\section{Magnetic pressure and surface instability in the rectangular $d$-band model}

\subsection{Premises and conventions}

Consider a transition metal at zero temperature with fixed nuclei. Each atom carries five $d$ orbitals per spin direction and $n$ electrons in them, with $0<n<10$. The number $n$ is held constant: it changes neither with volume nor from one site to another. The occupations per atom of the two spin directions are
\begin{equation}
n_\uparrow=\frac{n+m}{2},\qquad n_\downarrow=\frac{n-m}{2},
\end{equation}
so that $m=n_\uparrow-n_\downarrow$. With a spin $g$-factor of 2 the spin moment per atom is $m\mu_{\mathrm B}$. Since each occupation lies between 0 and 5,
\begin{equation}
|m|\le m_s,\qquad m_s=\min(n,\,10-n).
\end{equation}
All energies are per atom, and $V$ is the volume per atom. The model rests on four further premises.

\begin{enumerate}
\item The density of states per atom and per spin is a rectangle of width $W$,
\begin{equation}
N=\frac{5}{W}\quad\text{for } |\varepsilon|<\frac{W}{2},
\end{equation}
and zero elsewhere, with $\varepsilon$ measured from the band centre. Its integral is 5, one state for each orbital.
\item The exchange interaction is treated in mean field. Its dependence on $m$ is
\begin{equation}
E_x=-\frac{I}{4}m^2,
\end{equation}
where the Stoner parameter $I>0$ depends on neither volume nor coordination.
\item Electrons hop between nearest neighbours, and every hopping integral varies with the neighbour distance $R$ as $R^{-5}$.
\item Spin--orbit coupling is left out, and all moments are collinear.
\end{enumerate}

The convention for $I$ fixes the splitting of the bands. At constant $n$, the change of $E_x$ with $m$ is $-Im/2$. Moving one electron from spin down to spin up raises $m$ by 2 and therefore changes $E_x$ by $-Im$ to first order. The two bands are thus displaced by $\mp Im/2$, and their centres lie $Im$ apart.

\subsection{Band energy of a polarised atom}

Let one spin direction hold $n_\sigma$ electrons. Filling the rectangle from its lower edge gives the highest occupied energy
\begin{equation}
\varepsilon_\sigma=-\frac W2+\frac{n_\sigma W}{5}.
\end{equation}
The band energy, measured from the centre of that band, is
\begin{equation}
E_\sigma=\int_{-W/2}^{\varepsilon_\sigma}\frac{5}{W}\,\varepsilon\,d\varepsilon
=\frac{5}{2W}\left(\varepsilon_\sigma^2-\frac{W^2}{4}\right)
=-\frac{W}{10}\,n_\sigma(5-n_\sigma).
\end{equation}
To add the two spin directions, use $n_\uparrow+n_\downarrow=n$ and
\begin{equation}
n_\uparrow^2+n_\downarrow^2=\frac{n^2+m^2}{2}.
\end{equation}
The sum becomes
\begin{equation}
E_\uparrow+E_\downarrow=-\frac{W}{20}\,n(10-n)+\frac{W}{20}\,m^2.
\label{eq:band}
\end{equation}
The first term is the bond energy of the unpolarised band. The second is the cost of polarisation. It has no higher powers of $m$, because the density of states is constant throughout the band.

The interaction enters through $E_x$, whereas the energies in Eq.~(\ref{eq:band}) are measured from the displaced band centres. The displacement energies are therefore not added a second time.

\subsection{Condition for ferromagnetic order}

Adding the exchange energy to the cost of polarisation gives the magnetic energy
\begin{equation}
E_m=\left(\frac{W}{20}-\frac I4\right)m^2=\frac{W-5I}{20}\,m^2 .
\label{eq:mag}
\end{equation}
Its minimum on the interval $|m|\le m_s$ follows from the sign of the coefficient. For $W>5I$ the minimum is at $m=0$. For $W<5I$ the energy falls with growing $|m|$ up to the ends of the interval, and the minimum is at $|m|=m_s$. Order therefore requires
\begin{equation}
W<5I\quad\Longleftrightarrow\quad IN>1,
\end{equation}
which is the Stoner criterion with $N$ counted per spin. At $W=5I$ all allowed values of $m$ have equal energy.

The saturated solution can be checked against the positions of the levels. Take $n\ge5$ and $m=m_s=10-n$. The spin-up band is full, and its upper edge lies at $W/2-Im_s/2$. The spin-down band holds $5-m_s$ electrons, so its highest occupied level lies at
\begin{equation}
-\frac W2+\frac{(5-m_s)W}{5}+\frac{Im_s}{2}
=\frac W2-\frac{m_sW}{5}+\frac{Im_s}{2}.
\end{equation}
The distance from the edge of the full band up to this level is
\begin{equation}
\Delta=m_s\left(I-\frac W5\right).
\end{equation}
It is positive when $W<5I$. No electron can then lower its energy by returning from the spin-up to the spin-down band. For $n<5$ the same distance separates the highest occupied spin-up level from the bottom of the empty spin-down band.

\subsection{Bandwidth, coordination and volume}

The width of the rectangle is now tied to the hopping. Let $H_{ij}$ be the $5\times5$ block of the one-electron Hamiltonian between sites $i$ and $j$, and let the on-site block be $\varepsilon_i$ times the unit matrix. The variance of the local density of states, averaged over the five orbitals, is
\begin{equation}
\mu_2=\frac15\,\mathrm{Tr}\left[(H^2)_{ii}-(H_{ii})^2\right]
=\frac15\sum_{j\ne i}\mathrm{Tr}\left(H_{ij}H_{ij}^{\dagger}\right).
\end{equation}
The site energies have dropped out. In the two-centre approximation, blocks for bonds of equal length but different direction are related by rotations of the orbitals. Such rotations leave the trace unchanged, so each of the $z$ nearest neighbours contributes the same amount $\beta^2$, and $\mu_2=z\beta^2$.

A normalised rectangle of width $W$ has the variance
\begin{equation}
\frac1W\int_{-W/2}^{W/2}\varepsilon^2\,d\varepsilon=\frac{W^2}{12}.
\end{equation}
Choosing the rectangle that has the second moment of the local density of states gives
\begin{equation}
W=\sqrt{12z}\,\beta .
\label{eq:width}
\end{equation}
At fixed coordination, $\beta\propto R^{-5}$ by premise. Under a uniform dilation of the crystal $V\propto R^3$, so
\begin{equation}
W\propto V^{-5/3},\qquad \frac{dW}{dV}=-\frac{5W}{3V}.
\label{eq:scaling}
\end{equation}

\subsection{Magnetic pressure}

Define the magnetic pressure as the contribution of $E_m$ to $-\partial E/\partial V$ at fixed $m$. A positive value favours expansion. Since $I$ is independent of volume, Eqs.~(\ref{eq:mag}) and (\ref{eq:scaling}) give
\begin{equation}
P_m=-\frac{m^2}{20}\frac{dW}{dV}=\frac{W m^2}{12V}.
\label{eq:pressure}
\end{equation}
The exchange energy makes order possible but exerts no pressure of its own. The pressure comes from the band energy given up by polarisation, a cost that falls as the crystal expands and the band narrows.

In the ordered state, $m=m_s$ is set by $n$ and stays constant as long as $W<5I$. The derivative at fixed $m$ is then also the derivative along the sequence of ordered ground states.

The same term contributes to the stiffness at a given volume. Because $P_m\propto V^{-8/3}$,
\begin{equation}
-V\left(\frac{\partial P_m}{\partial V}\right)_m=\frac83P_m>0.
\label{eq:stiff}
\end{equation}
At fixed volume the moment thus raises the bulk modulus. Whether the ordered crystal is softer at its own equilibrium volume depends on the dilation, which requires a model for the rest of the energy.

\subsection{Equilibrium volume and bulk modulus}

Let $V_f$ be the equilibrium volume of the ordered crystal, $W_f$ its bandwidth there, and
\begin{equation}
w=\frac{W}{W_f}=\left(\frac{V}{V_f}\right)^{-5/3}.
\end{equation}
For the unpolarised crystal take
\begin{equation}
E_0=Cw^2-Dw,\qquad C,D>0.
\end{equation}
The first term is a repulsion proportional to the square of the hopping. The second contains the bond energy $W_fn(10-n)/20$ of the $d$ band and any other attraction, taken to have the same volume dependence. The ordered crystal has the energy
\begin{equation}
E_f=Cw^2-\left(D-\frac{W_fm_s^2}{20}\right)w-\frac{I m_s^2}{4}.
\end{equation}
The moment weakens the attraction. By definition of $V_f$, this energy is stationary at $w=1$, so
\begin{equation}
2C=D-\frac{W_fm_s^2}{20}.
\label{eq:eq}
\end{equation}

The bulk modulus at zero pressure is $B=V\,d^2E/dV^2$. At a stationary point the first derivative with respect to $w$ vanishes, and the chain rule leaves
\begin{equation}
B=V\frac{d^2E}{dw^2}\left(\frac{dw}{dV}\right)^2
=\frac{25}{9}\,\frac{2Cw^2}{V}.
\label{eq:B}
\end{equation}
For the ordered crystal $w=1$ and $V=V_f$, hence $2C=9B_fV_f/25$.

The unpolarised crystal is stationary at $w_0=D/(2C)$. Equations (\ref{eq:eq}) and (\ref{eq:pressure}), with $P_m$ taken at $V_f$, give
\begin{equation}
w_0=1+\frac{W_fm_s^2}{20}\,\frac{25}{9B_fV_f}
=1+\frac{5P_m}{3B_f}.
\label{eq:w0}
\end{equation}
Here $W_fm_s^2/20=3P_mV_f/5$ was used. The equilibrium volume $V_0$ of the unpolarised crystal follows from $w_0=(V_0/V_f)^{-5/3}$, so
\begin{equation}
\frac{V_f}{V_0}=\left(1+\frac{5P_m}{3B_f}\right)^{3/5}.
\label{eq:vol}
\end{equation}
Inserting $w_0$ and $V_0$ in Eq.~(\ref{eq:B}) gives $B_0/B_f=w_0^2V_f/V_0$, or
\begin{equation}
\frac{B_f}{B_0}=\left(1+\frac{5P_m}{3B_f}\right)^{-13/5}.
\label{eq:soft}
\end{equation}
Since $P_m>0$, the ordered crystal is both larger and softer than the unpolarised one. To first order in $P_m/B_f$,
\begin{equation}
\frac{V_f}{V_0}-1\simeq\frac{P_m}{B_f},\qquad
B_0-B_f\simeq\frac{13}{3}P_m .
\end{equation}

The second relation can be divided into two steps. Removing the moment at fixed volume $V_f$ lowers the modulus by $8P_m/3$, according to Eq.~(\ref{eq:stiff}). Letting the crystal then contract to $V_0$ must raise it by $7P_m$ to first order, because $-8/3+7=13/3$. The softness of the ordered crystal is thus a consequence of its dilation, which outweighs the direct stiffening.

\subsection{Sites of reduced coordination}

At an unrelaxed surface the neighbour distance, and hence $\beta$, is that of the bulk, but an atom has fewer neighbours. Let $z_b$ and $W_b$ be the bulk values, $N_b=5/W_b$, and let $z$ be the coordination of the site, with $1\le z\le z_b$. Equation~(\ref{eq:width}) gives
\begin{equation}
W_z=W_b\sqrt{\frac{z}{z_b}},\qquad
N_z=N_b\sqrt{\frac{z_b}{z}} .
\end{equation}
Two premises are added. The local density of states is a rectangle of width $W_z$ for either spin, and the site energies adjust so that each site keeps its $n$ electrons. As the variance does not depend on the site energies, the displacement of the local bands by neighbouring moments leaves $W_z$ unchanged. The magnetic energy is then a sum of single-site terms,
\begin{equation}
E_m=\sum_i\left(\frac{W_{z_i}}{20}-\frac I4\right)m_i^2 .
\end{equation}
Each site can be minimised separately. The unpolarised state of a site is unstable when $W_z<5I$, that is, when
\begin{equation}
I N_b\sqrt{\frac{z_b}{z}}>1
\quad\Longleftrightarrow\quad
z<z_b\,(IN_b)^2 .
\label{eq:surface}
\end{equation}

Three cases follow.

\begin{enumerate}
\item If $IN_b<\sqrt{z/z_b}$, neither the bulk nor the site orders spontaneously. A uniform field $B_a$ adds $-\mu_{\mathrm B}B_am_i$ to the energy of each site. Setting the derivative with respect to $m_i$ to zero gives
\begin{equation}
m_z=\frac{10\,\mu_{\mathrm B}B_a}{W_z-5I},\qquad
\frac{m_z}{m_b}=\frac{1-IN_b}{\sqrt{z/z_b}-IN_b},
\end{equation}
provided that both moments remain below $m_s$. For $z<z_b$ the ratio exceeds 1, so the induced surface moment is enhanced.
\item If $\sqrt{z/z_b}<IN_b<1$, the site carries the moment $m_s$ while the bulk has none.
\item If $IN_b>1$, bulk and surface both carry $m_s$. The moment is not enhanced, since $n$ is the same at every site, but the energy gained by ordering is larger at the surface because $W_z<W_b$.
\end{enumerate}

\subsection{Illustration: excess volume and soft bulk modulus of bcc iron}

The compiled values for bcc iron are a bulk modulus $B_f$ of 173 GPa at 4 K (listed by Sha, 2006) and a spin moment of 2.13 $\mu_{\mathrm B}$ per atom (listed by Ekholm, 2018). The model's other parameters are assumed: a bandwidth $W_f$ of 4 eV, an atomic volume $V_f$ of 12 \AA$^3$ and a Stoner parameter $I$ of 1 eV. The moment is identified with $m_s$ for a band more than half full, which sets $n=10-m_s$ to 7.87. The results below belong to this model.

The Stoner product $IN_b$ is 1.25, so the bulk orders. Equation~(\ref{eq:pressure}) gives a magnetic pressure of 20.2 GPa, and the ratio $P_m/B_f$ is 0.117. From Eq.~(\ref{eq:w0}), $w_0$ is 1.19. Equations (\ref{eq:vol}) and (\ref{eq:soft}) then yield
\begin{itemize}
\item an excess volume $V_f/V_0-1$ of 11.3 per cent;
\item a bulk modulus $B_0$ of 275 GPa for the unpolarised crystal;
\item a softening $1-B_f/B_0$ of 37.0 per cent.
\end{itemize}

At the volume $V_0$ the bandwidth is 4.78 eV, still below $5I$, which is 5.00 eV. The unpolarised crystal is therefore unstable towards magnetic order even at its own equilibrium volume. It serves as a reference state with $m$ constrained to zero. Throughout the range from $V_0$ to $V_f$ the ordered state keeps the moment $m_s$, as the derivation assumed.

The plot below shows the energies $E_0$ and $E_f$ against the volume per atom, with $B_f$ = 173 GPa, $V_f$ = 12 \AA$^3$, $W_f$ = 4 eV, $I$ = 1 eV and $m_s$ = 2.13 held fixed. The minimum of the ordered curve lies lower and at a larger volume than that of the unpolarised curve, and its curvature there is smaller. The curves cross at 10.5 \AA$^3$, where $W=5I$; this is below $V_0$, so the ordered state has the lower energy at both equilibrium volumes.

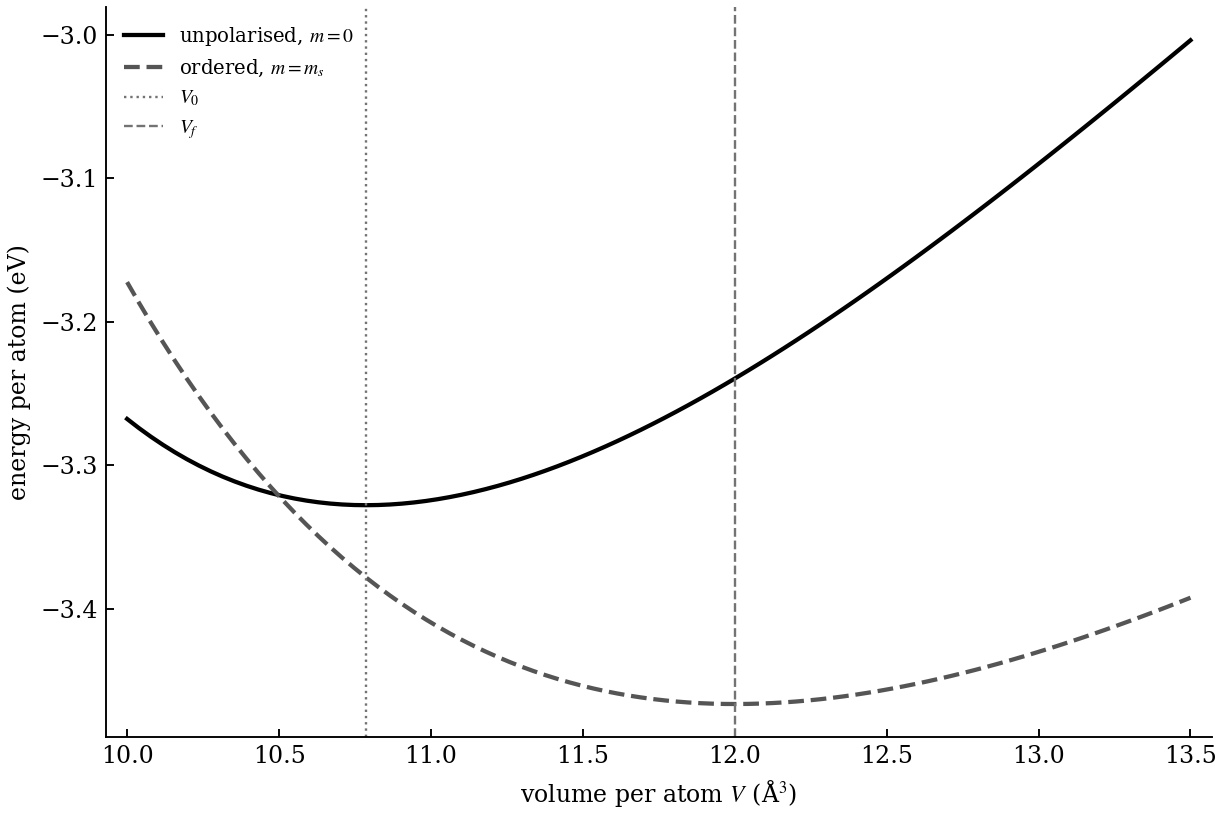

The fitted attraction $D$ is 5.57 eV, of which the $d$-band bond energy supplies 3.35 eV. The remainder is the other attraction admitted in $E_0$.

For the unrelaxed (001) surface of the same crystal, an outermost atom has $z=4$ nearest neighbours instead of $z_b=8$. The left side of Eq.~(\ref{eq:surface}) rises to 1.77. The surface atom has the same moment as a bulk atom, but its energy gain on ordering increases from 0.227 eV to 0.493 eV.